\section{The bilinear exchange tensor of a bond}

\subsection{Result}

The bilinear energy of two spins on a bond contains nine real numbers, collected in a $3\times3$ tensor $\hat J$. They separate into one isotropic coupling $J$, three components of a vector $\mathbf D$, and five independent entries of a symmetric traceless tensor $\hat G$:
\begin{equation}
\mathbf S_1\cdot\hat J\,\mathbf S_2
= J\,\mathbf S_1\cdot\mathbf S_2
+\mathbf D\cdot(\mathbf S_1\times\mathbf S_2)
+\mathbf S_1\cdot\hat G\,\mathbf S_2 .
\label{eq:result}
\end{equation}
The second term is the antisymmetric, or Dzyaloshinskii--Moriya, exchange. The third is the symmetric anisotropic exchange. This page derives the three parts, shows that they are unique, and finds what happens to them when the axes are rotated or the two site labels are exchanged.

\subsection{Premises and conventions}

\begin{enumerate}
\item Sites 1 and 2 are distinct. $\mathbf S_1$ and $\mathbf S_2$ are either classical real vectors or spin operators in units of $\hbar$. In the operator case, every component of $\mathbf S_1$ commutes with every component of $\mathbf S_2$.
\item Both spins are referred to the same right-handed Cartesian axes $x,y,z$. Indices $a,b,c$ run over these axes.
\item The bond energy is bilinear with real coefficients,
\begin{equation}
E=\mathbf S_1\cdot\hat J\,\mathbf S_2=\sum_{ab}J_{ab}\,S_{1a}S_{2b}.
\label{eq:bond}
\end{equation}
The first index belongs to site 1 and the second to site 2.
\item The energy enters with a plus sign, and each bond is counted once. Spins are dimensionless, so every $J_{ab}$ is an energy.
\end{enumerate}

With this sign, the isotropic term for classical spins of length $S$ at an angle $\theta$ is $JS^2\cos\theta$. Taken alone, it favours antiparallel spins for $J>0$ and parallel spins for $J<0$.

\subsection{The energy fixes the nine entries}

Before the tensor is split, it must be clear that its entries are well defined. Take classical spins first, and let the total energy also contain a constant and arbitrary functions of each spin alone:
\begin{equation}
E_{\rm tot}=E_0+f_1(\mathbf S_1)+f_2(\mathbf S_2)+\mathbf S_1\cdot\hat J\,\mathbf S_2 .
\end{equation}
The functions $f_1$ and $f_2$ can hold single-site anisotropy, an applied field, and bilinear coupling to other spins that are kept fixed. Put spin 1 along $\pm a$ and spin 2 along $\pm b$, both with length $S$, and call the four energies $E_{++},E_{+-},E_{-+},E_{--}$. The first sign refers to site 1. Then
\begin{equation}
J_{ab}=\frac{E_{++}-E_{+-}-E_{-+}+E_{--}}{4S^2}.
\label{eq:four}
\end{equation}
To verify this, follow each contribution through the numerator. The constant appears twice with each sign and cancels. The value $f_1(+)$ appears in $E_{++}$ and $-E_{+-}$ and cancels, and $f_1(-)$ cancels between the other two energies. The same holds for $f_2$ with the roles of the signs exchanged. The bilinear term equals $+J_{ab}S^2$ in $E_{++}$ and $E_{--}$, and $-J_{ab}S^2$ in the other two, so the numerator is $4J_{ab}S^2$.

For spin operators of equal quantum number $S>0$, traces do the same work. A rotation by $\pi$ about axis $a$ keeps $S_a$ and reverses $S_b$ for $b\neq a$. A trace is unchanged by a rotation, so ${\rm Tr}(S_aS_b)$ equals its own negative and vanishes. The three squares have equal traces by rotation, and their sum is $S(S+1)$ times the identity in $2S+1$ dimensions. Therefore
\begin{equation}
{\rm Tr}(S_aS_b)=\delta_{ab}\,c_S,\qquad c_S=\tfrac13 S(S+1)(2S+1).
\end{equation}
Multiplying the operator \eqref{eq:bond} by $S_{1a}S_{2b}$ and tracing over both sites gives
\begin{equation}
{\rm Tr}\bigl(E\,S_{1a}S_{2b}\bigr)=\sum_{cd}J_{cd}\,\delta_{ca}\delta_{db}\,c_S^2=c_S^2\,J_{ab}.
\label{eq:trace}
\end{equation}
In both cases two tensors that give the same bond energy are equal entry by entry. Statements about the energy can therefore be proved as statements about the matrix $\hat J$.

\subsection{Splitting the tensor}

\paragraph{Step 1: symmetric and antisymmetric parts.} Add and subtract half of the transpose:
\begin{equation}
\hat J=\hat M+\hat A,\qquad
\hat M=\tfrac12(\hat J+\hat J^{T}),\qquad
\hat A=\tfrac12(\hat J-\hat J^{T}).
\label{eq:split}
\end{equation}
Transposing these definitions gives $\hat M^{T}=\hat M$ and $\hat A^{T}=-\hat A$.

\paragraph{Step 2: the antisymmetric part is a vector.} Antisymmetry makes the diagonal of $\hat A$ zero and ties each entry below the diagonal to the one above it. Three numbers remain, which we name
\begin{equation}
D_x=\frac{J_{yz}-J_{zy}}2,\qquad
D_y=\frac{J_{zx}-J_{xz}}2,\qquad
D_z=\frac{J_{xy}-J_{yx}}2 .
\label{eq:D}
\end{equation}
These are $A_{yz}$, $A_{zx}$ and $A_{xy}$, in cyclic order. Grouping the six off-diagonal terms in pairs gives
\begin{align}
\mathbf S_1\cdot\hat A\,\mathbf S_2
&=D_x(S_{1y}S_{2z}-S_{1z}S_{2y})
+D_y(S_{1z}S_{2x}-S_{1x}S_{2z})\nonumber\\
&\quad+D_z(S_{1x}S_{2y}-S_{1y}S_{2x})
=\mathbf D\cdot(\mathbf S_1\times\mathbf S_2).
\label{eq:DM}
\end{align}
The brackets are the components of the cross product, with the site-1 factor written first. Note the middle component: $D_y$ contains $J_{zx}-J_{xz}$, because the cyclic order after $y$ is $z,x$.

\paragraph{Step 3: remove the trace from the symmetric part.} The diagonal entries of $\hat A$ vanish, so $\hat M$ and $\hat J$ have the same trace. Define
\begin{equation}
J=\tfrac13{\rm Tr}\,\hat J,\qquad \hat G=\hat M-J\,\hat 1 .
\label{eq:JG}
\end{equation}
$\hat G$ is symmetric because $\hat M$ and the unit matrix $\hat 1$ are. Its trace is ${\rm Tr}\,\hat J-3J=0$. The factor $1/3$ is needed because ${\rm Tr}\,\hat 1=3$.

\paragraph{Step 4: assemble.} Steps 1 to 3 give $\hat J=J\hat 1+\hat A+\hat G$. Placing this between $\mathbf S_1$ and $\mathbf S_2$ and using \eqref{eq:DM} gives \eqref{eq:result}. Written as a matrix,
\begin{equation}
\hat J=\begin{pmatrix}
J+G_{xx} & G_{xy}+D_z & G_{xz}-D_y\\
G_{xy}-D_z & J+G_{yy} & G_{yz}+D_x\\
G_{xz}+D_y & G_{yz}-D_x & J+G_{zz}
\end{pmatrix}.
\label{eq:matrix}
\end{equation}

\subsection{Uniqueness and parameter count}

Suppose the same tensor is also written as $\hat J=J'\hat 1+\hat A'+\hat G'$, with $\hat A'$ antisymmetric and $\hat G'$ symmetric and traceless. Taking the trace gives ${\rm Tr}\,\hat J=3J'$, so $J'=J$. Subtracting the transpose gives $\hat J-\hat J^{T}=2\hat A'$, so $\hat A'=\hat A$. What remains is $\hat G'=\hat G$. The decomposition is unique.

The count follows. $J$ is one number and $\mathbf D$ has three components. A symmetric $3\times3$ matrix has six independent entries, and the condition of zero trace removes one, leaving five for $\hat G$. The sum $1+3+5=9$ matches the number of entries in $\hat J$.

\subsection{Rotation of the axes}

Let $R$ be a proper rotation, $R^{T}R=\hat 1$ and $\det R=1$, that converts old spin components into new ones, $\mathbf S_i'=R\,\mathbf S_i$. Inserting $\mathbf S_i=R^{T}\mathbf S_i'$ into \eqref{eq:bond} gives
\begin{equation}
E=\mathbf S_1'\cdot\hat J'\,\mathbf S_2',\qquad
\hat J'=R\hat JR^{T}=J\hat 1+R\hat AR^{T}+R\hat GR^{T}.
\end{equation}
The second term is still antisymmetric. The third is still symmetric, and it is traceless because ${\rm Tr}(R\hat GR^{T})={\rm Tr}(\hat GR^{T}R)={\rm Tr}\,\hat G$. By uniqueness these are the three parts of $\hat J'$. A proper rotation also satisfies $(R\mathbf S_1)\times(R\mathbf S_2)=R(\mathbf S_1\times\mathbf S_2)$, and it preserves scalar products, so
\begin{equation}
\mathbf D\cdot(\mathbf S_1\times\mathbf S_2)=(R\mathbf D)\cdot(\mathbf S_1'\times\mathbf S_2').
\end{equation}
Hence
\begin{equation}
J'=J,\qquad \mathbf D'=R\,\mathbf D,\qquad \hat G'=R\hat GR^{T}.
\label{eq:rot}
\end{equation}
The three parts do not mix. A tensor with $\mathbf D=0$ in one frame has $\mathbf D=0$ in every rotated frame. Individual entries of $\hat G$, by contrast, depend on the frame, so they must be quoted together with the axes.

\subsection{A measure of the three parts}

The sum of the squares of all nine entries is ${\rm Tr}(\hat J^{T}\hat J)$. Insert $\hat J=J\hat 1+\hat A+\hat G$ and look at the cross terms. Those with $\hat 1$ are proportional to ${\rm Tr}\,\hat A$ or ${\rm Tr}\,\hat G$ and vanish. For the remaining ones, a matrix and its transpose have the same trace, so
\begin{equation}
{\rm Tr}(\hat A\hat G)={\rm Tr}(\hat G^{T}\hat A^{T})=-{\rm Tr}(\hat G\hat A)=-{\rm Tr}(\hat A\hat G)=0 .
\end{equation}
Each component of $\mathbf D$ occurs twice in $\hat A$, once with each sign, so ${\rm Tr}(\hat A^{T}\hat A)=2|\mathbf D|^2$. The result is
\begin{equation}
{\rm Tr}(\hat J^{T}\hat J)=3J^2+2|\mathbf D|^2+{\rm Tr}(\hat G^2).
\label{eq:norm}
\end{equation}
By \eqref{eq:rot}, each of the three terms is unchanged by a rotation of the axes. Dividing each by the left side gives shares that add to one and that do not depend on the frame.

\subsection{Exchanging the site labels}

Write $\hat J_{12}$ for the tensor used so far. The same bond can be read starting from site 2, with the site-2 spin on the left. The components on different sites commute, so
\begin{equation}
E=\sum_{ab}(\hat J_{12})_{ab}S_{1a}S_{2b}
=\sum_{ab}S_{2b}(\hat J_{12})_{ab}S_{1a}
=\mathbf S_2\cdot\hat J_{21}\,\mathbf S_1 .
\end{equation}
Comparing indices gives $(\hat J_{21})_{ba}=(\hat J_{12})_{ab}$, that is,
\begin{equation}
\hat J_{21}=\hat J_{12}^{T}.
\end{equation}
Transposition leaves the trace and the symmetric part alone and reverses the antisymmetric part. Therefore
\begin{equation}
J_{21}=J_{12},\qquad \hat G_{21}=\hat G_{12},\qquad \mathbf D_{21}=-\mathbf D_{12}.
\label{eq:swap}
\end{equation}
The energy has not changed, since $\mathbf S_2\times\mathbf S_1=-\mathbf S_1\times\mathbf S_2$ compensates the sign of $\mathbf D$. A value of $\mathbf D$ thus needs a stated order of the sites. In a lattice sum over ordered pairs $i\neq j$, both orders of a bond contribute the same energy, so a prefactor $1/2$ restores the convention of counting each bond once.

Exchanging the \emph{directions} of the spins is a different operation, because the tensor stays fixed. For classical spins, let $E(\mathbf u,\mathbf v)$ be the energy with $\mathbf S_1=\mathbf u$ and $\mathbf S_2=\mathbf v$. The $J$ and $\hat G$ terms are symmetric in the two vectors and cancel in the difference:
\begin{equation}
E(\mathbf u,\mathbf v)-E(\mathbf v,\mathbf u)=2\,\mathbf D\cdot(\mathbf u\times\mathbf v).
\label{eq:diff}
\end{equation}

This also shows what an inversion centre does. Assume that the bond energy is invariant under inversion through the midpoint of the bond, and that the spins transform as axial vectors. Inversion leaves an axial vector unchanged but moves it to the other site. Invariance then requires $E(\mathbf u,\mathbf v)=E(\mathbf v,\mathbf u)$ for all $\mathbf u,\mathbf v$, and \eqref{eq:diff} gives $\mathbf D=0$. Relabelling the sites gives \eqref{eq:swap} for any bond and does not by itself make $\mathbf D$ vanish.

\subsection{Reading a z bond}

On a $z$ bond, the $z$ axis of the spin frame is singled out. A convenient second parametrization of the diagonal entries compares $J_{zz}$ with the mean of the other two:
\begin{equation}
J_{\rm H}=\tfrac12(J_{xx}+J_{yy}),\qquad K=J_{zz}-J_{\rm H}.
\label{eq:K}
\end{equation}
Here $K$ is the Kitaev coupling and $J_{\rm H}$ the Heisenberg coupling of this parametrization. Since ${\rm Tr}\,\hat J=2J_{\rm H}+(J_{\rm H}+K)$,
\begin{equation}
J=J_{\rm H}+\tfrac13K,\qquad G_{zz}=J_{zz}-J=\tfrac23K .
\label{eq:JK}
\end{equation}
The two isotropic couplings $J$ and $J_{\rm H}$ differ whenever $K\neq0$. The reason is that the Kitaev term $K S_{1z}S_{2z}$ has a trace of its own, one third of which belongs to $J$.

\subsection{Numerical illustration: a model z bond}

Consider a model $z$ bond. The nine entries of the model tensor are assumed here, so the results below belong to the model. In the order site 1, site 2,
\begin{equation}
\hat J_{12}=\begin{pmatrix}
1.4 & 3.3 & -0.2\\
2.7 & 1.0 & -0.5\\
-1.2 & -1.3 & -6.6
\end{pmatrix}\ {\rm meV}.
\end{equation}

\paragraph{Isotropic part.} One third of the trace is $J=-1.4$ meV. The parametrization \eqref{eq:K} gives $J_{\rm H}=1.2$ meV and $K=-7.8$ meV, which reproduce this $J$ through \eqref{eq:JK}. In this model $J_{\rm H}$ is positive and $J$ is negative, so even the sign of "the isotropic coupling" depends on which parametrization is meant.

\paragraph{Antisymmetric part.} Equation \eqref{eq:D} gives
\begin{equation}
\mathbf D_{12}=(0.4,\ -0.5,\ 0.3)\ {\rm meV},
\qquad |\mathbf D_{12}|=0.71\ {\rm meV}.
\end{equation}
Because $\mathbf D_{12}$ is not zero, the model bond has no inversion centre at its midpoint.

\paragraph{Symmetric anisotropic part.} Averaging the off-diagonal pairs and subtracting $J$ from the diagonal gives
\begin{equation}
\hat G=\begin{pmatrix}
2.8 & 3.0 & -0.7\\
3.0 & 2.4 & -0.9\\
-0.7 & -0.9 & -5.2
\end{pmatrix}\ {\rm meV},
\end{equation}
whose diagonal sums to zero.

\paragraph{Shares.} The three terms of \eqref{eq:norm} contribute 8.6\,\% (isotropic), 1.5\,\% (antisymmetric) and 89.9\,\% (symmetric anisotropic) of the sum of squares. The symmetric anisotropic part is the largest of the three and the antisymmetric part the smallest.

\paragraph{Energy check.} Take classical spins of assumed length $S=0.5$. With $\mathbf S_1$ along $x$ and $\mathbf S_2$ along $y$, the tensor gives directly $E=S^2J_{xy}=0.825$ meV. In the decomposition, the isotropic term vanishes because the spins are perpendicular. The other two terms are $S^2D_z=0.075$ meV and $S^2G_{xy}=0.750$ meV, and their sum is the same energy. With the two directions exchanged, the $D_z$ term changes sign and $E=S^2J_{yx}=0.675$ meV. The difference of the two energies is $2S^2D_z$, as \eqref{eq:diff} requires.

The symmetric anisotropic term has the largest swing and the antisymmetric term the smallest as $\mathbf S_2$ turns in the $xy$ plane. The curves show the energy of the model bond and its three terms against the angle $\varphi$ of $\mathbf S_2$, measured from $x$ towards $y$, with $\mathbf S_1$ fixed along $x$ and $S=0.5$ for both spins. At $\varphi=\pi/2$ the isotropic term passes through zero, and the other two add up to the energy $S^2J_{xy}$ found above.

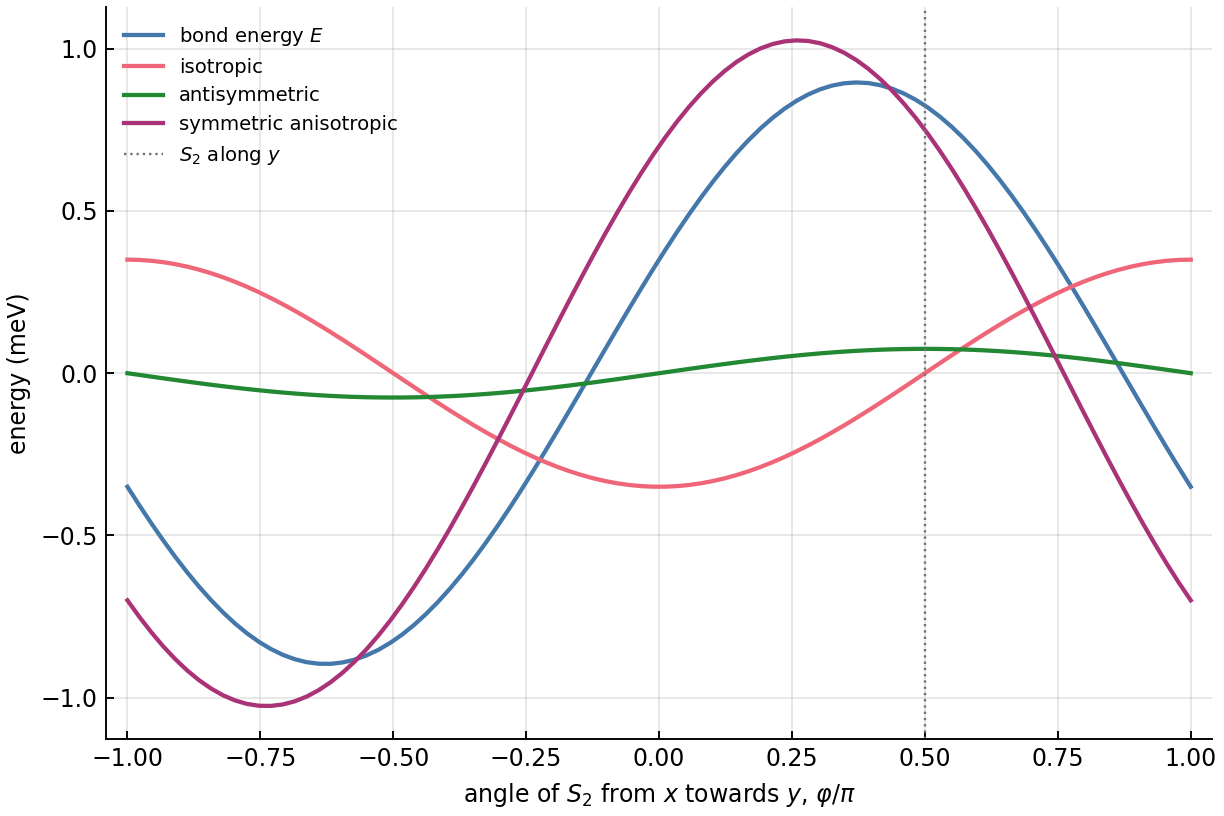

\paragraph{The bond read from site 2.} The tensor is transposed, $J$ and $\hat G$ keep the values above, and
\begin{equation}
\mathbf D_{21}=(-0.4,\ 0.5,\ -0.3)\ {\rm meV}.
\end{equation}